Starting at rest: one assumption behind the 10 Up cutoff

Student: The backscattering cutoff assumes that the electron starts at rest. Where does that enter?

Lecturer: Take a tungsten tip with x pointing outward from its surface at x = 0. Outside, the potential is flat and the force is eF₀cos φ, with φ = ωt, e > 0 and F₀ uniform. Motion is along x. In units of V = eF₀/(mω), the velocity is k + sin φ, and Up = mV²/4. Emission is at φ₀, the first return at φ₁, and τ = φ₁ − φ₀. Zero net displacement gives

k = (cos φ₁ − cos φ₀)/τ.

Elastic reversal at φ₁ leaves the drift velocity q = −k − 2 sin φ₁ and the final energy 2Up q². The assumption is the remaining condition, k + sin φ₀ = 0. Maximising q then gives φ₀ = 15.0°, φ₁ = 262° and E = 10.008 Up.

Student: But the electron starts bound by the work function W. Why should it be at rest?

Lecturer: Drop that, then. The emission amplitude has the phase [Wt₀ − ∫½mv²dt]/ħ, with the integral starting at t₀. Making it stationary in t₀ at fixed k gives ½mv(t₀)² = −W. So

k + sin φ₀ = s, with s² = −γ² and γ² = W/(2Up).

The return and reversal conditions keep their form, now with complex times.

Student: Then s is of order γ, and the cutoff should shift by order γ.

Lecturer: Check it. Hold φ₁ fixed and differentiate k:

∂k/∂φ₀ = (k + sin φ₀)/τ = s/τ.

This vanishes at s = 0. Differentiating the start condition gives (cos φ₀ + s/τ) dφ₀ = ds, hence

dk/ds = (s/τ)/(cos φ₀ + s/τ) = s/(τ cos φ₀) + O(s²).

Integrating from s = 0,

δk = s²/(2τ cos φ₀) = −γ²/(2τ cos φ₀),

with φ₀ and τ taken at the old cutoff. The linear term is gone.

Student: You held φ₁ fixed, but the best return time moves too.

Lecturer: It moves by O(s²). Since q was stationary in φ₁, that changes q by O(s⁴). So δq = −δk, and to first order in γ²

ΔE = 4Up q δq = W q/(τ cos φ₀) = 0.538 W.

Student: The electron has to pay W to get out, yet the cutoff rises?

Lecturer: Yes. Here q, τ and cos φ₀ are all positive, so ΔE is positive. Up has cancelled, so this term does not depend on the field strength.

Student: And for the tip?

Lecturer: Use the polycrystalline tungsten work function, W = 4.55 eV (compiled value, Tran 2019), as the binding energy. Then ΔE = 2.45 eV. For its relative size, take a wavelength of 800 nm and an assumed peak surface field of 30 V/nm. The model has Up = 7.14 eV and γ² = 0.319. The cutoff for a start at rest is 71.4 eV, and the correction raises it by 3.42 percent, to 73.9 eV.

Measured in Up, the cutoff with the first-order correction lies above the cutoff for a start at rest, and the two draw together as the field grows. The plot shows both against the peak surface field F₀, with W = 4.55 eV and the wavelength of 800 nm held fixed. The gap narrows only because Up grows; in eV it stays the same.

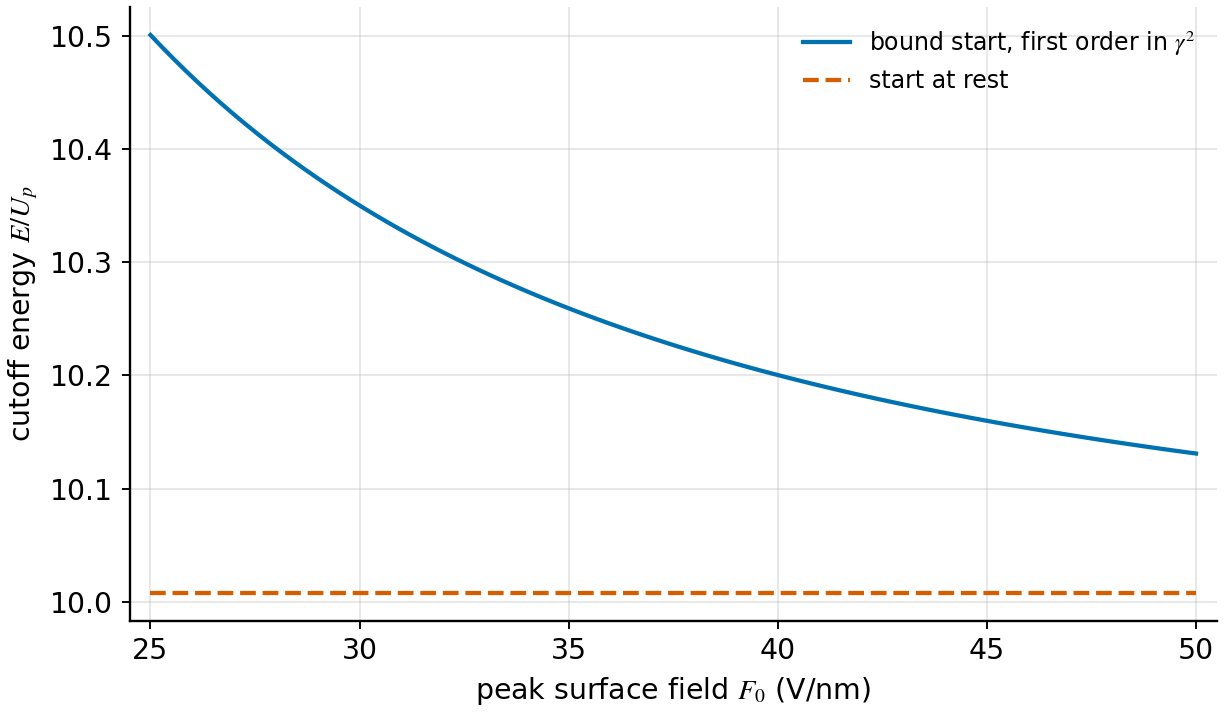

